\section*{Superspace symmetry of single-$k$ incommensurate magnetic order}

\subsection*{1. Conventions}

The parent crystal is paramagnetic: its group contains time reversal $1'$. The wave vector $\mathbf k$ lies inside the Brillouin zone and has an irrational component in reciprocal-lattice units. On each sublattice, a quantity $X$ in the cell at $\mathbf R_n$ has the value $X(\theta_n)$, with $\theta_n=\mathbf k\cdot\mathbf R_n$ and a smooth periodic function
\begin{equation}
X(\theta)=\sum_m X_m e^{im\theta},\qquad \theta=2\pi x_4 .
\end{equation}
By Weyl's theorem the $\theta_n$ are uniformly distributed modulo $2\pi$. An average over cells is therefore an average over $\theta$, equal to $X_0$. For short-range interactions the energy per cell is then unchanged by a phase shift $x_4\to x_4+\tau$.

The \emph{extended little group} consists of the parent operations whose point part $R$ obeys $R\mathbf k=R_I\mathbf k$ with $R_I=\pm1$. Those with $R_I=+1$ form the \emph{little group}, whose irreducible representations are the \emph{small irreps}. A superspace operation $\{R|t_1\,t_2\,t_3\,\tau\}$ is an operation of the extended little group, with translation $\mathbf t$, followed by the shift $\tau$. A prime adds time reversal.

The \emph{superspace group} is the set of such operations that leave the structure unchanged. Dropping $\mathbf t$ and $\tau$ gives its point group. Uniform tensors are insensitive to $\mathbf t$ and $\tau$, so they are invariant under this point group.

\textbf{Single-$k$ premise.} The primary order is a magnetic first harmonic, with complex amplitudes $\psi_j$ multiplying $e^{i\theta}$. Every other modulation and every response tensor is induced by it: it is a single-valued function of the $\psi_j$ and $\psi_j^*$, covariant under parent operations and phase shifts. An independent order at $\mathbf k=0$, as in a conical structure, is excluded.

\subsection*{2. General statement}

\textbf{Grey point group.} Time reversal sends $\psi_j\to-\psi_j$. The shift sends $\psi_j\to e^{-2\pi i\tau}\psi_j$, which is also $-\psi_j$ for $\tau=\frac12$. Their product $\{1'|0\,0\,0\,\frac12\}$ fixes every $\psi_j$, and hence everything induced. For a quantity of parity $\eta=\pm1$ under time reversal,
\begin{equation}\label{eq:parity}
X(\theta)=\eta X(\theta-\pi)\quad\Longrightarrow\quad X_m=\eta(-1)^mX_m .
\end{equation}
Spin modulations ($\eta=-1$) contain only odd harmonics. Lattice and charge modulations ($\eta=+1$) contain only even ones. The point group contains $1'$, that is, it is grey. The case $m=0$ removes every uniform time-odd tensor, including the magnetization $\mathbf M$ and the linear magnetoelectric tensor $\alpha_{ij}=\partial P_i/\partial H_j$ at zero field. The polarization $\mathbf P$ is time-even and is not restricted by \eqref{eq:parity}.

\textbf{One irrep.} Let the primary order be one complex amplitude $\psi$, belonging to a one-dimensional small irrep, and let the operations with $R_I=-1$ map this mode onto its own complex conjugate, up to a phase. An operation of the extended little group then sends $\psi$ to $e^{i\gamma}\psi$ if $R_I=+1$, or to $e^{i\gamma}\psi^*$ if $R_I=-1$, with some phase $\gamma$. Both have modulus $|\psi|$, so a suitable shift restores $\psi$. The whole point group of the extended little group survives. If the parent contains inversion, so does the ordered phase, and $\mathbf P=0$.

\textbf{Two irreps.} Take a centrosymmetric parent and two nonzero amplitudes, each obeying these conditions. Choose the phases of the basis modes so that inversion acts as $\psi_j\to\psi_j^*$. Inversion survives if one $\tau$ satisfies $e^{-2\pi i\tau}\psi_j^*=\psi_j$ for both $j$. This is equivalent to
\begin{equation}\label{eq:inv}
\mathrm{Im}(\psi_1\psi_2^*)=0 .
\end{equation}
Amplitudes in phase or in antiphase keep inversion. Amplitudes in quadrature break it.

\subsection*{3. The two-mode model}

Take a primitive orthorhombic lattice with group $Pmmm1'$ and one magnetic site at the origin of each cell. The sites form identical chains along $y$, labelled along the chain by $n$, and $\theta_n=nq$. The mean moment $\mathbf S_n$ is a dimensionless, time-odd axial vector confined to the $yz$ plane. The free energy per site is
\begin{equation}\label{eq:chain}
f=\Big\langle \frac r2 S_n^2+\frac\Delta2 (S_n^z)^2+\frac u4 S_n^4
-J_1\,\mathbf S_n\cdot\mathbf S_{n+1}+J_2\,\mathbf S_n\cdot\mathbf S_{n+2}\Big\rangle ,
\end{equation}
where $\langle\cdots\rangle$ is the average over $n$. The coefficients are assumed model parameters, with $\Delta,u>0$ and $0<J_1<4J_2$.

A wave with phase step $p$ has the exchange coefficient $\mathcal J(p)=-2J_1\cos p+2J_2\cos2p$. Its minimum fixes $q$:
\begin{equation}\label{eq:q}
\cos q=\frac{J_1}{4J_2},\qquad
D_m\equiv\mathcal J(mq)-\mathcal J(q)=4J_2(\cos mq-\cos q)^2 .
\end{equation}
We choose $J_1=J_2$, so $\cos q=\frac14$. By Niven's theorem, a rational cosine of a rational multiple of $\pi$ is $0$, $\pm\frac12$ or $\pm1$. Hence $q/2\pi$ is irrational, and $D_m>0$ for $m\neq\pm1$. Temperature enters through the assumed law
\begin{equation}
\epsilon\equiv-r-\mathcal J(q)=k_B(T_1-T).
\end{equation}

The two-mode model is \eqref{eq:chain} restricted to
\begin{equation}\label{eq:modes}
\mathbf S(\theta)=A\cos\theta\,\hat{\mathbf y}+B\cos(\theta-\phi)\,\hat{\mathbf z},\qquad A,B\ge0 .
\end{equation}
Its amplitudes are $\psi_y=A/2$ and $\psi_z=Be^{-i\phi}/2$. The operations of $mmm$ are diagonal in the spin components, so those with $R_I=-1$ send each $\psi_j$ to $\pm\psi_j^*$. One such mode cannot break inversion (Section 2), so two is the smallest number that can.

\subsection*{4. Solution}

Use $\langle\cos^2\theta\rangle=\frac12$, $\langle\cos^4\theta\rangle=\frac38$ and $\langle\cos^2\theta\cos^2(\theta-\phi)\rangle=(2+\cos2\phi)/8$. Then
\begin{equation}\label{eq:f}
f=-\frac\epsilon4A^2+\frac{\Delta-\epsilon}4B^2
+\frac u{32}\left[3(A^4+B^4)+2(2+\cos2\phi)A^2B^2\right].
\end{equation}
For $AB\ne0$ the minimum over $\phi$ is at $\phi=\pm\pi/2$: the quartic term selects quadrature. There $f$ is a strictly convex quadratic in $A^2$ and $B^2$, with a single minimum on the quadrant $A^2,B^2\ge0$. The conditions for nonzero $A$ and for nonzero $B$ are, respectively,
\begin{equation}\label{eq:stat}
3{A}^2+B^2=\frac{4\epsilon}u,\qquad A^2+3B^2=\frac{4(\epsilon-\Delta)}u .
\end{equation}
For $\epsilon\le0$ the minimum is $A=B=0$. For $\epsilon>0$ there are two phases:
\begin{align}
\text{sinusoid, }0<\epsilon\le\tfrac32\Delta:&\quad A^2=\frac{4\epsilon}{3u},\quad B=0,\label{eq:sin}\\
\text{cycloid, }\epsilon>\tfrac32\Delta:&\quad A^2=\frac{\epsilon+\Delta/2}u,\quad B^2=\frac{\epsilon-3\Delta/2}u .\label{eq:cyc}
\end{align}
The sinusoid has $f=-\epsilon^2/6u$. The cycloid lies lower by $(\epsilon-3\Delta/2)^2/12u$. The amplitude $B$ grows continuously from zero below
\begin{equation}
T_2=T_1-\frac{3\Delta}{2k_B}.
\end{equation}

\subsection*{5. Superspace groups of the solutions}

With the site at the origin, $\{R|0\,0\,0\,\tau\}$ acts as
\begin{equation}
\mathbf S(\theta)\to(\det R)\,R\,\mathbf S\big(R_I(\theta-2\pi\tau)\big).
\end{equation}
In $mmm$ the matrix $(\det R)R$ is diagonal, with entries $\sigma_x,\sigma_y,\sigma_z=\pm1$. A cosine wave along axis $i$ is restored by $\tau=0$ if $\sigma_i=+1$ and by $\tau=\frac12$ otherwise. For a sine wave the deciding sign is $\sigma_iR_I$. The lower four rows of the table give $\tau$; $m_x$ is the mirror normal to $x$.

\begin{center}
\begin{tabular}{l|cccc|cccc}
$R$ & $1$ & $2_y$ & $m_x$ & $m_z$ & $\bar1$ & $m_y$ & $2_x$ & $2_z$\\ \hline
$R_I$ & $+$ & $+$ & $+$ & $+$ & $-$ & $-$ & $-$ & $-$\\
$\sigma_x$ & $+$ & $-$ & $+$ & $-$ & $+$ & $-$ & $+$ & $-$\\
$\sigma_y$ & $+$ & $+$ & $-$ & $-$ & $+$ & $+$ & $-$ & $-$\\
$\sigma_z$ & $+$ & $-$ & $-$ & $+$ & $+$ & $-$ & $-$ & $+$\\ \hline
$\hat{\mathbf y}\cos\theta$ & $0$ & $0$ & $\frac12$ & $\frac12$ & $0$ & $0$ & $\frac12$ & $\frac12$\\
$\hat{\mathbf z}\sin\theta$ & $0$ & $\frac12$ & $\frac12$ & $0$ & $\frac12$ & $0$ & $0$ & $\frac12$\\
$\hat{\mathbf z}\cos\theta$ & $0$ & $\frac12$ & $\frac12$ & $0$ & $0$ & $\frac12$ & $\frac12$ & $0$\\
$\hat{\mathbf x}\cos\theta$ & $0$ & $\frac12$ & $0$ & $\frac12$ & $0$ & $\frac12$ & $0$ & $\frac12$
\end{tabular}
\end{center}

The first four columns are the little group. On them $\sigma_y$ and $\sigma_z$ are the characters of two different one-dimensional small irreps. A sum of two waves keeps an operation when both need the same $\tau$. Each surviving operation also occurs primed, with $\tau$ changed by $\frac12$.

\begin{itemize}
\item Sinusoid, $\hat{\mathbf y}\cos\theta$ alone: all eight operations survive. The point group is $mmm1'$, and $\mathbf P=0$.
\item Cycloid, $\hat{\mathbf y}\cos\theta$ with $\hat{\mathbf z}\sin\theta$: the identity, $\{m_x|0\,0\,0\,\frac12\}$, $\{m_y|0\,0\,0\,0\}$ and $\{2_z|0\,0\,0\,\frac12\}$ survive. The point group is $mm21'$, which allows $\mathbf P\parallel z$.
\item Oblique sinusoid, $\hat{\mathbf y}\cos\theta$ with $\hat{\mathbf z}\cos\theta$: $1$, $m_x$, $\bar1$ and $2_x$ survive. The point group is $2/m1'$, and $\mathbf P=0$.
\item Screw, $\hat{\mathbf x}\cos\theta$ with $\hat{\mathbf z}\sin\theta$, a pattern outside the model's spin plane: the identity and the three twofold axes survive. The point group is $2_x2_y2_z1'$. Inversion is lost, yet $\mathbf P=0$, so quadrature alone does not imply a polar phase.
\end{itemize}

\subsection*{6. Induced quantities}

Unless $\phi$ is shown, take $\phi=\pi/2$, so that $S^z=B\sin\theta$. The sinusoid is the case $B=0$.

\textbf{Spin harmonics.} Lift the restriction \eqref{eq:modes} and add a Zeeman term $-\mathbf h\cdot\mathbf S_n$, with $\mathbf h$ uniform and in the $yz$ plane. Stationarity of \eqref{eq:chain} requires
\begin{equation}\label{eq:el}
(r+uS_n^2)\mathbf S_n+\Delta S_n^z\hat{\mathbf z}
-J_1(\mathbf S_{n+1}+\mathbf S_{n-1})+J_2(\mathbf S_{n+2}+\mathbf S_{n-2})=\mathbf h .
\end{equation}
The linear terms multiply harmonic $m$ by $D_m-\epsilon$ for $S^y$ and by $D_m-\epsilon+\Delta$ for $S^z$. The two modes give the cubic term
\begin{align}
S^2S^y&=\tfrac14A\left[(3{A}^2+B^2)\cos\theta+(A^2-B^2)\cos3\theta\right],\\
S^2S^z&=\tfrac14B\left[(A^2+3B^2)\sin\theta+(A^2-B^2)\sin3\theta\right].
\end{align}
At $\mathbf h=0$ the first harmonic reproduces \eqref{eq:stat}. The third drives $A_3\cos3\theta\,\hat{\mathbf y}+B_3\sin3\theta\,\hat{\mathbf z}$. To lowest order in $\epsilon$ and $\Delta$ at fixed exchange,
\begin{equation}\label{eq:third}
A_3=-\frac{uA(A^2-B^2)}{4D_3},\qquad B_3=-\frac{uB(A^2-B^2)}{4D_3}.
\end{equation}
A product of three odd harmonics contains odd harmonics alone. No order of the iteration generates an even one, and $\mathbf M\propto\langle\mathbf S\rangle=0$.

\textbf{Lattice and charge.} Give the bond from $n$ to $n+1$ a length change $d_n$ and an electric dipole $\mathbf p_n$, with the assumed energy
\begin{equation}
f_b=\frac\kappa2d_n^2+g\,d_n\,\mathbf S_n\cdot\mathbf S_{n+1}
+\frac{p_n^2}{2\chi}-\lambda\,\mathbf p_n\cdot\left[\mathbf e\times(\mathbf S_n\times\mathbf S_{n+1})\right].
\end{equation}
Here $\kappa,\chi>0$, and $\mathbf e=\hat{\mathbf y}$ points from $n$ to $n+1$. The square bracket is a time-even polar vector, unchanged when the ends of the bond are exchanged, so $f_b$ has the parent symmetry. We work to first order in $g$ and $\lambda$ and insert the spins \eqref{eq:modes}.

With $d_0=g/\kappa$ and the bond-centre phase $\vartheta=\theta_n+q/2$, minimization gives
\begin{equation}\label{eq:d}
d_n=-d_0\,\mathbf S_n\cdot\mathbf S_{n+1}=-\frac{d_0}2(A^2+B^2)\cos q+d_2\cos2\vartheta,
\qquad d_2=-\frac{d_0}2(A^2-B^2).
\end{equation}
This is a uniform strain plus a second harmonic. A site charge coupled linearly to $S_n^2$ follows
\begin{equation}\label{eq:rho}
S_n^2-\langle S_n^2\rangle=\tfrac12(A^2-B^2)\cos2\theta_n .
\end{equation}
In the cycloid $A^2-B^2=2\Delta/u$, so both second harmonics are independent of temperature below $T_2$.

\textbf{Polarization.} Minimization gives $\mathbf p_n=\chi\lambda\,\mathbf e\times(\mathbf S_n\times\mathbf S_{n+1})$. For any $\phi$ the terms in $2\theta$ cancel in the vector product:
\begin{equation}
\mathbf S_n\times\mathbf S_{n+1}=AB\sin q\,\sin\phi\;\hat{\mathbf x}.
\end{equation}
With cell volume $V$, $P_0=\chi\lambda/V$ and $\hat{\mathbf y}\times\hat{\mathbf x}=-\hat{\mathbf z}$,
\begin{equation}\label{eq:P}
\mathbf P=-P_0AB\sin q\,\sin\phi\;\hat{\mathbf z}=-4P_0\sin q\;\mathrm{Im}(\psi_y\psi_z^*)\,\hat{\mathbf z}.
\end{equation}
For the cycloids $\phi=\pm\pi/2$, which inversion exchanges,
\begin{equation}\label{eq:Pcyc}
P_z=\mp\frac{P_0\sin q}u\sqrt{\left(\epsilon+\tfrac12\Delta\right)\left(\epsilon-\tfrac32\Delta\right)} .
\end{equation}
Thus $|P_z|\propto(T_2-T)^{1/2}$ as $T\to T_2$ from below. For the screw, $\mathbf S_n\times\mathbf S_{n+1}$ is parallel to $\mathbf e$ and the dipole vanishes.

\textbf{Magnetoelectric response.} Linearize \eqref{eq:el} in $\mathbf h$. The coefficients are constant or quadratic in $\mathbf S$, so the linear operator preserves the parity of a harmonic. Assume it is invertible on the even harmonics, and hold the overall phase fixed. The source has $m=0$, so the response $\delta\mathbf S$ is even. The change of $\mathbf p_n$ is bilinear in $\mathbf S$ and $\delta\mathbf S$; it contains odd harmonics and averages to zero. Hence $\alpha_{ij}=0$.

To lowest order in $\epsilon$ and $\Delta$, $\delta\mathbf S=\mathbf h/D_0$, and
\begin{equation}\label{eq:me}
\frac{\delta p_n^z}V=-\frac{2P_0\sin(q/2)}{D_0}\left(h_yB\cos\vartheta+h_zA\sin\vartheta\right).
\end{equation}
Individual bonds respond linearly to the field, but the responses cancel along the chain.

\subsection*{7. Numbers and comparison}

Assume $J_1=5$ meV, $J_2=5$ meV, $\Delta=0.4$ meV, $u=4$ meV, $T_1=40$ K, $d_0=1$ pm and $P_0=1$ mC/m$^2$. The model then has $q/2\pi=0.2098$, $D_0=11.25$ meV, $D_3=17.58$ meV and $T_2=33.0$ K. The table gives its values at one temperature in each phase, with $\phi=\pi/2$ in the cycloid.

Temperature is varied in the figure, which shows $A$, $B$, $|P_z|/P_0$ and $|d_2|/d_0$ against $T/T_1$ with the assumed parameters held fixed. Below $T_1$ the sinusoid grows together with its lattice second harmonic, but it keeps inversion and has no polarization. Below $T_2=0.826\,T_1$ the second amplitude $B$ and the polarization both rise as $(T_2-T)^{1/2}$, while $|d_2|/d_0$ stays at $\Delta/u=0.10$.

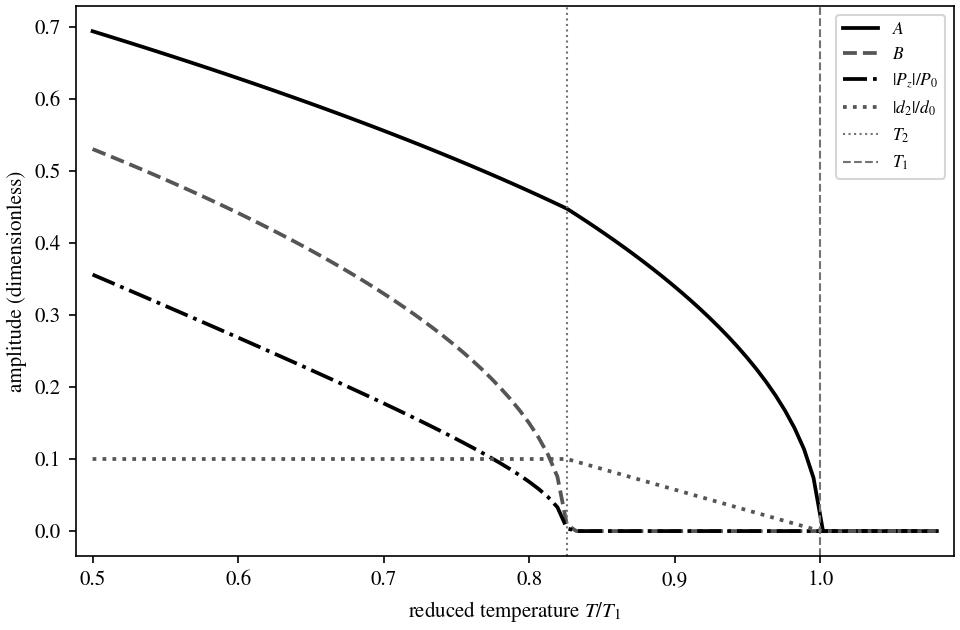

\begin{center}
\begin{tabular}{lcc}
 & sinusoid & cycloid\\ \hline
$T$ (K) & $36$ & $25$\\
$\epsilon$ (meV) & $0.345$ & $1.29$\\
$A$ & $0.339$ & $0.611$\\
$B$ & $0$ & $0.416$\\
$A_3$ & $-0.00222$ & $-0.00695$\\
$B_3$ & $0$ & $-0.00473$\\
$d_2$ (pm) & $-0.0574$ & $-0.100$\\
$P_z$ (mC/m$^2$) & $0$ & $-0.246$\\
$\mathbf M$, $\alpha_{ij}$ & $0$ & $0$\\
point group & $mmm1'$ & $mm21'$
\end{tabular}
\end{center}

The model meets each part of Section 2.
\begin{itemize}
\item The time-odd quantities, namely the spins \eqref{eq:modes} and \eqref{eq:third} and the local magnetoelectric coefficient in \eqref{eq:me}, have $m=1$ or $3$. The time-even quantities \eqref{eq:d}, \eqref{eq:rho} and \eqref{eq:P} have $m=0$ or $2$. This is the rule \eqref{eq:parity}, in both phases.
\item The sinusoid \eqref{eq:sin} carries one small irrep and keeps the full point group $mmm1'$ of the extended little group.
\item The cycloid \eqref{eq:cyc} carries two small irreps in quadrature. Its point group has index two in $mmm1'$, which gives the two domains of \eqref{eq:Pcyc}. By \eqref{eq:P}, its polarization is proportional to $\mathrm{Im}(\psi_y\psi_z^*)$, the quantity whose vanishing is the inversion criterion \eqref{eq:inv}.
\end{itemize}